\textbf{Student.} I have a claim about a growing surface that I want to see proved. Above the last full layer the occupancies are $\beta,\beta^2,\beta^3,\dots$ with $0\le\beta<1$. The specular rod intensity of the ideal surface is then supposed to be multiplied by
\begin{equation}
\rho(q)=\frac{(1-\beta)^2}{1+\beta^2-2\beta\cos(qd)},
\label{claim}
\end{equation}
and the rms roughness is supposed to be $\sigma=d\sqrt{\beta}/(1-\beta)$. Why should one parameter fix both?

\textbf{Lecturer.} Because the occupancies fix the distribution of surface heights, and both quantities are averages over that distribution. Let us state the premises first.

The crystal is a stack of atomic layers parallel to the surface, with equal spacing $d$. Layer $j$ lies at height $z=jd$, and $j=0$ is the last full layer. Every layer offers the same number $N$ of sites, and $\Theta_j$ is the filled fraction in the limit of a large area:
\begin{equation}
\Theta_j=1\quad(j\le 0),\qquad \Theta_j=\beta^{\,j}\quad(j\ge 1).
\label{occ}
\end{equation}
All atoms are alike and have the same nonzero scattering factor $f(q)$, thermal factor included. Each X-ray photon scatters once. The momentum transfer, outgoing minus incoming wavevector, points along the surface normal and has magnitude $q$, with the factor $2\pi$ included. An atom at height $z$ contributes $f e^{iqz}$ to the amplitude.

\textbf{Student.} You have said nothing about where the islands sit. Does their arrangement not matter?

\textbf{Lecturer.} Not on this rod. The momentum transfer has no in-plane component, so the phase of an atom depends on its height and not on its lateral position. This also takes care of the sideways shift between successive layers of an fcc (001) stack. With the abbreviation $\varphi=qd$, the $N\Theta_j$ atoms of layer $j$ contribute $Nf\Theta_j e^{ij\varphi}$. If you tilt the momentum transfer to give it an in-plane component, lateral positions enter the phase. The intensity there is outside the claim.

\textbf{Student.} Then I add up the layers. But the full layers go down for ever, and $\sum_{n\ge0}e^{-in\varphi}$ does not converge. Its terms all have modulus one.

\textbf{Lecturer.} So we need one more premise: a weak attenuation with depth. Give layer $-n$ the weight $t^n$ with $0<t<1$, form the ratio of the rough to the ideal amplitude, and let $t\to1$ at the end. The ideal surface, which stops at $j=0$, has the amplitude per site
\begin{equation}
A_0=f\sum_{n=0}^{\infty}t^n e^{-in\varphi}=\frac{f}{1-te^{-i\varphi}}.
\label{ideal}
\end{equation}
This is a geometric series whose ratio has modulus $t<1$.

The partly filled layers add
\begin{equation}
A_+=f\sum_{j=1}^{\infty}\beta^{\,j}e^{ij\varphi}=\frac{f\beta e^{i\varphi}}{1-\beta e^{i\varphi}},
\label{extra}
\end{equation}
which converges because $\beta<1$.

\textbf{Student.} You attenuate the layers below and leave those above alone. Is that consistent?

\textbf{Lecturer.} Try the other choice. Continue the same weight upwards, so that layer $j$ carries $t^{-j}$. Then $\beta$ in \eqref{extra} is replaced by $\beta/t$. The series converges for $t>\beta$, and its sum tends to \eqref{extra} as $t\to1$. Both choices give the same limit, so we keep the simpler one.

Now divide:
\begin{equation}
\frac{A_0+A_+}{A_0}=1+\left(1-te^{-i\varphi}\right)\frac{\beta e^{i\varphi}}{1-\beta e^{i\varphi}}.
\label{damped}
\end{equation}
The right-hand side is finite for every $\varphi$, and nothing in it diverges as $t\to1$. Taking that limit and using a common denominator gives
\begin{equation}
r(\varphi)=\frac{1-\beta e^{i\varphi}+\beta e^{i\varphi}-\beta}{1-\beta e^{i\varphi}}
=\frac{1-\beta}{1-\beta e^{i\varphi}}.
\label{ratio}
\end{equation}

\textbf{Student.} What happens at a Bragg point, $\varphi=2\pi m$ with integer $m$? There the ideal amplitude blows up when $t\to1$.

\textbf{Lecturer.} It does, and the ratio does not. At that point \eqref{damped} reads $1+(1-t)\beta/(1-\beta)$, which tends to 1. Formula \eqref{ratio} also gives 1 there. That is why we take the ratio before the limit.

The intensity is the squared modulus of the amplitude. For the denominator,
\begin{equation}
\left|1-\beta e^{i\varphi}\right|^2=(1-\beta e^{i\varphi})(1-\beta e^{-i\varphi})=1+\beta^2-2\beta\cos\varphi .
\end{equation}
Therefore
\begin{equation}
\rho=|r|^2=\frac{(1-\beta)^2}{1+\beta^2-2\beta\cos\varphi},
\end{equation}
which is \eqref{claim} with $\varphi=qd$.

\textbf{Student.} I follow the algebra, but something bothers me. We added atoms to the crystal. Why does the intensity not go up?

\textbf{Lecturer.} Look at the point midway between Bragg points, $\varphi=\pi$, where neighbouring layers scatter in antiphase. In the limit $t\to1$ the ideal amplitude \eqref{ideal} is $f/2$. The added layers contribute $-f\beta/(1+\beta)$, by \eqref{extra}. Their sum is
\begin{equation}
f\left(\frac12-\frac{\beta}{1+\beta}\right)=\frac{f}{2}\,\frac{1-\beta}{1+\beta}.
\label{anti}
\end{equation}
Taken together, the added layers contribute with the opposite sign and cancel part of what was there. Amplitudes add, and the intensity follows from their sum.

\textbf{Student.} And elsewhere on the rod?

\textbf{Lecturer.} Use $1-\cos\varphi=2\sin^2(\varphi/2)$ to rewrite the denominator:
\begin{equation}
1+\beta^2-2\beta\cos\varphi=(1-\beta)^2+4\beta\sin^2\frac{\varphi}{2}.
\end{equation}
Dividing numerator and denominator by $(1-\beta)^2$ gives
\begin{equation}
\rho=\frac{1}{1+\dfrac{4\beta}{(1-\beta)^2}\sin^2\dfrac{\varphi}{2}}.
\label{sinform}
\end{equation}
The denominator is at least 1, so $\rho\le1$ at every $q$. For $\beta>0$ the factor equals 1 at the Bragg points and is smallest where $\sin^2(\varphi/2)=1$, which is the midpoint we just examined.

\textbf{Student.} Now the roughness. I would take $\beta^{\,j}$ as the probability of height $j$ and compute a standard deviation. Is that right?

\textbf{Lecturer.} Test the normalisation. The sum of $\beta^{\,j}$ from $j=0$ is $1/(1-\beta)$, which exceeds 1 for $\beta>0$. So $\beta^{\,j}$ cannot be the probability of height $j$. An occupancy counts every place where the crystal reaches layer $j$, including places where it goes higher.

To make this precise we need columns. In an fcc (001) stack an atom of layer $j+1$ sits above the centre of a square of four sites in layer $j$. Our next premise is that all four are filled, so there are no overhangs and no buried vacancies. Link each site to one of the four below it, choosing the same direction throughout the crystal. With periodic boundaries at the sides, the links join the sites into $N$ slanted columns, each with one site in every layer.

\textbf{Student.} Slanted columns? Does the slant not spoil the height?

\textbf{Lecturer.} Height is measured along the normal, and each link raises it by $d$ whatever its sideways shift. A filled site has a filled site below it in its own column. So each column is filled without gaps up to some top layer $h\ge0$ and is empty above. Column tops at height $z=hd$ define the surface.

The fraction of columns with $h\ge j$ is $\Theta_j$. The fraction that ends at $h$ is therefore the difference of two occupancies:
\begin{equation}
P_h=\Theta_h-\Theta_{h+1}=\beta^{\,h}-\beta^{\,h+1}=(1-\beta)\beta^{\,h},\qquad h=0,1,2,\dots
\label{prob}
\end{equation}
These fractions add up to 1.

\textbf{Student.} So now I need the mean and the variance of $h$.

\textbf{Lecturer.} Start from $\sum_{h\ge0}\beta^{\,h}=1/(1-\beta)$. Inside its interval of convergence a power series may be differentiated term by term. One derivative, multiplied by $\beta$, and two derivatives, multiplied by $\beta^2$, give
\begin{equation}
\sum_{h=0}^{\infty}h\beta^{\,h}=\frac{\beta}{(1-\beta)^2},\qquad
\sum_{h=0}^{\infty}h(h-1)\beta^{\,h}=\frac{2\beta^2}{(1-\beta)^3}.
\end{equation}
Multiply both by $1-\beta$ to obtain averages over \eqref{prob}:
\begin{equation}
\langle h\rangle=\frac{\beta}{1-\beta},\qquad
\langle h(h-1)\rangle=\frac{2\beta^2}{(1-\beta)^2}=2\langle h\rangle^2 .
\label{moments}
\end{equation}
The variance is then
\begin{equation}
\langle h^2\rangle-\langle h\rangle^2
=2\langle h\rangle^2+\langle h\rangle-\langle h\rangle^2
=\langle h\rangle\left(\langle h\rangle+1\right)
=\frac{\beta}{(1-\beta)^2}.
\end{equation}
The rms roughness is the standard deviation of $z=hd$ about its mean:
\begin{equation}
\sigma=d\,\frac{\sqrt{\beta}}{1-\beta}.
\label{rough}
\end{equation}

\textbf{Student.} That proves both halves, but by two separate calculations. You promised that both were averages over the same distribution.

\textbf{Lecturer.} Then compute the rod again, column by column. A column with top $h$ has the layers $1,\dots,h$ in addition to the ideal ones. Relative to the ideal column, in the limit $t\to1$, its amplitude is
\begin{equation}
1+\left(1-e^{-i\varphi}\right)\sum_{j=1}^{h}e^{ij\varphi}
=1+\sum_{j=1}^{h}\left(e^{ij\varphi}-e^{i(j-1)\varphi}\right)=e^{ih\varphi}.
\end{equation}
The sum telescopes. Raising the top of a column by $h$ layers multiplies its amplitude by a pure phase. The average over columns is
\begin{equation}
r(\varphi)=\sum_{h=0}^{\infty}P_h e^{ih\varphi}
=(1-\beta)\sum_{h=0}^{\infty}\left(\beta e^{i\varphi}\right)^h
=\frac{1-\beta}{1-\beta e^{i\varphi}},
\label{phaseavg}
\end{equation}
in agreement with \eqref{ratio}. The rod factor is the squared modulus of the mean phase factor of the column tops, and $\sigma$ is the spread of the same tops.

\textbf{Student.} Then the roughness should appear in the rod factor itself.

\textbf{Lecturer.} It does. By \eqref{rough}, $\beta/(1-\beta)^2=\sigma^2/d^2$, so \eqref{sinform} becomes
\begin{equation}
\rho(q)=\frac{1}{1+\dfrac{4\sigma^2}{d^2}\sin^2\dfrac{qd}{2}} .
\label{compact}
\end{equation}
Close to a Bragg point write $qd=2\pi m+\delta$. Since $\sin^2(\delta/2)=\delta^2/4+O(\delta^4)$,
\begin{equation}
\rho=1-\frac{\sigma^2}{d^2}\,\delta^2+O(\delta^4).
\label{small}
\end{equation}

\textbf{Student.} For $m=0$ that is $1-q^2\sigma^2$ to second order. Why not simply use the Gaussian factor $e^{-q^2\sigma^2}$, which starts the same way?

\textbf{Lecturer.} Because it belongs to another surface. If the heights are continuous and normally distributed, the mean of $e^{iqz}$ has modulus $e^{-q^2\sigma^2/2}$, and its square is your factor. Our tops lie at integer multiples of $d$. At $qd=2\pi$ every phase factor $e^{ihqd}$ is 1, so $\rho$ returns to 1. The Gaussian factor keeps falling as $q$ grows. The two share their second-order term at $q=0$ and part company after that.

At $qd=2\pi$ the phase factors of the discrete tops all become 1 again, and the figure shows what this does to the rod: it plots $\rho$ and the Gaussian factor against $qd/(2\pi)$, for $\beta=0.2$ and the same $\sigma$ in both. The curves start together at $q=0$, but $\rho$ dips between the Bragg points and returns to 1 at each of them, while the Gaussian factor falls towards zero and stays there.

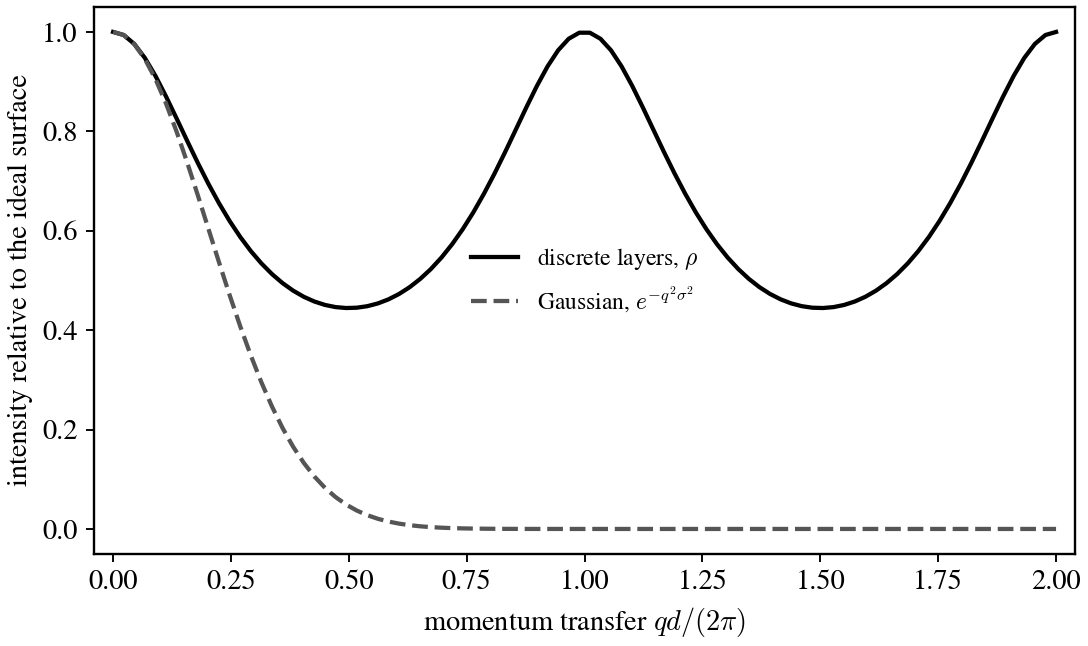

\textbf{Student.} Suppose I respect the discrete layers. Does the intensity at a single $q$ between the Bragg points then give me $\sigma$ whatever the distribution of heights?

\textbf{Lecturer.} Take a surface with two levels: a fraction $p$ of the columns ends at $h=1$ and the rest at $h=0$. Its variance is $\sigma^2/d^2=p(1-p)$, and its rod factor is
\begin{equation}
\left|1-p+pe^{i\varphi}\right|^2=1-4p(1-p)\sin^2\frac{\varphi}{2}
=1-\frac{4\sigma^2}{d^2}\sin^2\frac{\varphi}{2}.
\label{two}
\end{equation}
Compare this with \eqref{compact}. With $x=(4\sigma^2/d^2)\sin^2(\varphi/2)$, one surface gives $1-x$ and the other $1/(1+x)$. Since $(1-x)(1+x)=1-x^2$, they differ whenever $x\neq0$. The intensity at a single $q$ away from the Bragg points does not fix the roughness without a further premise, such as the form of the height distribution. For geometric occupancies, solving \eqref{compact} at $qd=\pi$ gives
\begin{equation}
\sigma=\frac{d}{2}\sqrt{\frac{1}{\rho(\pi/d)}-1}.
\label{invert}
\end{equation}

\textbf{Student.} Let me try it on Cu(001) after low-temperature deposition, with $\beta=0.2$. What do I use for $d$?

\textbf{Lecturer.} Use an assumed layer spacing of $d=0.18$ nm. The factor at $qd=\pi$ does not depend on this choice, while $q$ and $\sigma$ do, so treat those two as values of the model.

\textbf{Student.} The midpoint lies at $q=\pi/d=17.5$ nm$^{-1}$. There $\cos(qd)=-1$, and \eqref{claim} gives
\begin{equation}
\rho=\left(\frac{1-\beta}{1+\beta}\right)^2=0.444.
\end{equation}
From \eqref{rough} the roughness is
\begin{equation}
\sigma=d\,\frac{\sqrt{\beta}}{1-\beta}=0.559\,d=0.101\ \text{nm}.
\end{equation}
The mean height from \eqref{moments} is $0.250$ layers above the last full one. And if I had used the Gaussian factor with this same $\sigma$?

\textbf{Lecturer.} You would have predicted $e^{-q^2\sigma^2}=0.0458$ at the midpoint, below the $0.444$ of the geometric model. Put your $\rho$ into \eqref{invert} instead, and it returns $\sigma=0.101$ nm, the roughness you found from the heights.